\paragraph{Problem.}
I consider one cathode finger of a silicon gate turn-off thyristor (GTO): an $n^+$ emitter of width $S=50\,\mu\mathrm{m}$ and length $L=2\,\mathrm{mm}$ on a $p$ base, with a gate contact along each long edge. The static dielectric constant of silicon is $\varepsilon_r=11.7$ (compiled value at 300~K, Ioffe Institute). The other device parameters are assumed, so the results belong to this model:
\begin{itemize}
\item common-base gains $\alpha_g=0.8$ for the $npn$ transistor, whose base is gated, and $\alpha_o=0.4$ for the $pnp$ transistor;
\item acceptor density $N_A=5.0 \times 10^{16}\,\mathrm{cm^{-3}}$, hole mobility $\mu_p=300\,\mathrm{cm^2/(V\,s)}$ and neutral thickness $t=10\,\mu\mathrm{m}$ of the $p$ base;
\item built-in voltage $V_{bi}=1.0\,\mathrm{V}$ and allowed peak field $E_m=4.0 \times 10^{5}\,\mathrm{V/cm}$ of the gate--emitter junction.
\end{itemize}
I want (a) the turn-off gain; (b) the base sheet resistance and the allowed reverse gate--emitter voltage; (c) the maximum interruptible current for uniform extraction; (d) the same for extraction from a central strip of width $w=10\,\mu\mathrm{m}$, and for $w\to0$; (e) the widest finger that can interrupt $J_{\mathrm{op}}=500\,\mathrm{A/cm^2}$.

\paragraph{Premises.}
I take the gains and the sheet resistance as independent of current and position. Currents are quasi-static, leakage is omitted, and the load holds the anode current fixed. The base is a thin resistive sheet, the emitter is an equipotential, and nothing varies along the finger. The gate contacts set the base potential at the emitter edges. Anode current densities refer to the whole finger area, $J=I_A/(SL)$.

\paragraph{(a) Turn-off gain.}
I count the gate current $I_G$ positive out of the base, so the cathode current is $I_K=I_A-I_G$. The $pnp$ collector delivers the hole current $\alpha_o I_A$ to the $p$ base. The $npn$ transistor needs $(1-\alpha_g)I_K$ to stay on, and the gate removes $I_G$. The surplus is
\begin{equation}
\alpha_o I_A-(1-\alpha_g)I_K-I_G=(\alpha_g+\alpha_o-1)I_A-\alpha_g I_G .
\end{equation}
The on state cannot be sustained when this is negative, that is, when $I_G>I_A/G$ with
\begin{equation}
G=\frac{\alpha_g}{\alpha_g+\alpha_o-1}=\frac{0.8}{0.20}=4.
\end{equation}

\paragraph{(b) Sheet resistance and allowed voltage.}
With elementary charge $q$ and a hole density equal to $N_A$, the base conductivity is $\sigma=q\mu_pN_A=2.40\,\Omega^{-1}\mathrm{cm^{-1}}$. The resistance per square is
\begin{equation}
R_s=\frac{1}{\sigma t}=\frac{1}{(2.40\,\Omega^{-1}\mathrm{cm^{-1}})(0.0010\,\mathrm{cm})}=416\,\Omega .
\end{equation}
I treat the gate--emitter junction as planar, abrupt and one-sided, in the depletion approximation. By Gauss's law the field falls linearly from $E_m$ to zero over the depth $d=\varepsilon_r\varepsilon_0E_m/(qN_A)=0.517\,\mu\mathrm{m}$. Its integral, $E_md/2$, equals $V_{bi}+V_{GK}$, where $V_{GK}>0$ is the magnitude of the allowed reverse voltage:
\begin{equation}
V_{GK}=\frac{(4.0 \times 10^{5}\,\mathrm{V/cm})(5.17 \times 10^{-5}\,\mathrm{cm})}{2}-1.0\,\mathrm{V}=9.35\,\mathrm{V}.
\end{equation}

\paragraph{(c) Uniform extraction.}
I measure $x$ across the finger from its centre. Let $j(x)$ be the gate current collected per unit area, $K(x)$ the lateral hole current per unit finger length, and $V(x)$ the local junction bias, positive when forward. Charge conservation and Ohm's law give
\begin{equation}
\frac{dK}{dx}=j,\qquad \frac{dV}{dx}=-R_sK ,
\label{eq:sheet}
\end{equation}
and symmetry gives $K(0)=0$. For constant $j=I_G/(SL)$ I obtain $K=jx$ and $V=V(0)-R_sjx^2/2$. The drop from centre to edge is
\begin{equation}
\Delta V=V(0)-V(S/2)=\frac{R_sjS^2}{8}.
\label{eq:drop}
\end{equation}
The edge carries the largest reverse bias, so I require $V(S/2)\ge-V_{GK}$, or $\Delta V\le V_{GK}+V(0)$. I call a current interruptible if the gate can keep drawing more than $I_A/G$ until the forward bias at the centre has fallen to zero. The end point $V(0)=0$ is the most restrictive stage and leaves $\Delta V\le V_{GK}$. Inserting the threshold value $j=J/G$ into Eq.~(\ref{eq:drop}) gives
\begin{equation}
J_{\max}=\frac{8\,G\,V_{GK}}{R_sS^2}.
\label{eq:jmax}
\end{equation}
With my data,
\begin{equation}
J_{\max}=\frac{8\,(4)(9.35\,\mathrm{V})}{(416\,\Omega)(0.0050\,\mathrm{cm})^2}=2.87 \times 10^{4}\,\mathrm{A/cm^2}.
\end{equation}
The finger current is $I_{\max}=J_{\max}SL=28.7\,\mathrm{A}$, and the gate must draw $I_{\max}/G=7.19\,\mathrm{A}$, half through each edge.

\paragraph{(d) Extraction from a central strip.}
Now $j=I_G/(wL)$ for $|x|<w/2$ and $j=0$ outside. On the side $x>0$, Eq.~(\ref{eq:sheet}) gives $K=I_Gx/(wL)$ inside the strip and $K=I_G/(2L)$ beyond it. Hence
\begin{equation}
\Delta V=\frac{R_sI_G}{L}\left(\frac{w}{8}+\frac{S-w}{4}\right)=\frac{R_sI_G\,(2S-w)}{8L}.
\end{equation}
Setting $\Delta V=V_{GK}$ and $I_G=JSL/G$, I find the limit
\begin{equation}
J_w=\frac{8\,G\,V_{GK}}{R_sS\,(2S-w)}=1.60 \times 10^{4}\,\mathrm{A/cm^2}.
\end{equation}
This expression returns Eq.~(\ref{eq:jmax}) at $w=S$. For $w\to0$ it tends to
\begin{equation}
J_0=\frac{4\,G\,V_{GK}}{R_sS^2}=1.44 \times 10^{4}\,\mathrm{A/cm^2}.
\label{eq:line}
\end{equation}
Any symmetric profile with $j\ge0$ has $K\le I_G/(2L)$ and therefore $\Delta V\le R_sI_GS/(4L)$. A current density below $J_0$ is thus interruptible for every such profile.

\paragraph{(e) Widest finger.}
Solving Eq.~(\ref{eq:jmax}) for the width at $J=J_{\mathrm{op}}$ gives
\begin{equation}
S_{\max}=\sqrt{\frac{8\,(4)(9.35\,\mathrm{V})}{(416\,\Omega)(500\,\mathrm{A/cm^2})}}=379\,\mu\mathrm{m}
\end{equation}
for uniform extraction. Equation~(\ref{eq:line}) gives a width smaller by $\sqrt2$, namely $268\,\mu\mathrm{m}$. My finger is narrower than both. At $J_{\mathrm{op}}$ it carries $0.500\,\mathrm{A}$ and has a threshold gate current of $0.125\,\mathrm{A}$. The lateral drop is then $0.163\,\mathrm{V}$ for uniform extraction and at most $0.325\,\mathrm{V}$ for any symmetric profile with $j\ge0$. Both are below a tenth of $V_{GK}$, so the model finger can interrupt $J_{\mathrm{op}}$ within the allowed gate voltage.

The limits $J_{\max}$ and $J_0$ both fall as $S^{-2}$, so on logarithmic axes they form parallel lines a factor of two apart, drawn here against the finger width for $G=4$, $R_s=416\,\Omega$ and $V_{GK}=9.35\,\mathrm{V}$. The limit $J_w$ for a strip of fixed width $w=10\,\mu\mathrm{m}$ starts on the upper line at $S=w$ and approaches the lower one as the finger widens. The lower line crosses $J_{\mathrm{op}}=500\,\mathrm{A/cm^2}$ at $268\,\mu\mathrm{m}$ and the upper one at $379\,\mu\mathrm{m}$, both far beyond my width of $50\,\mu\mathrm{m}$.

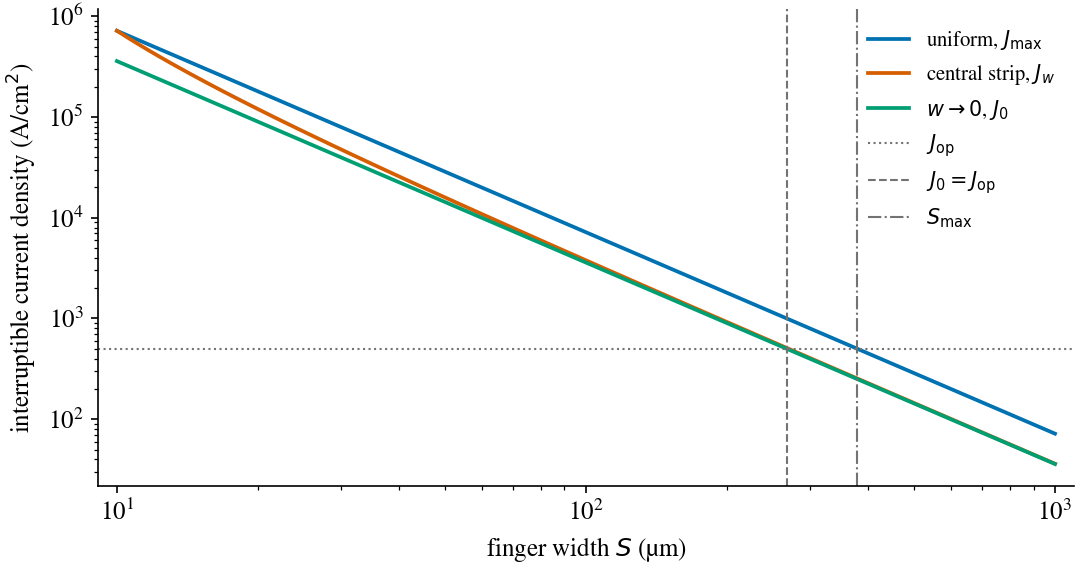

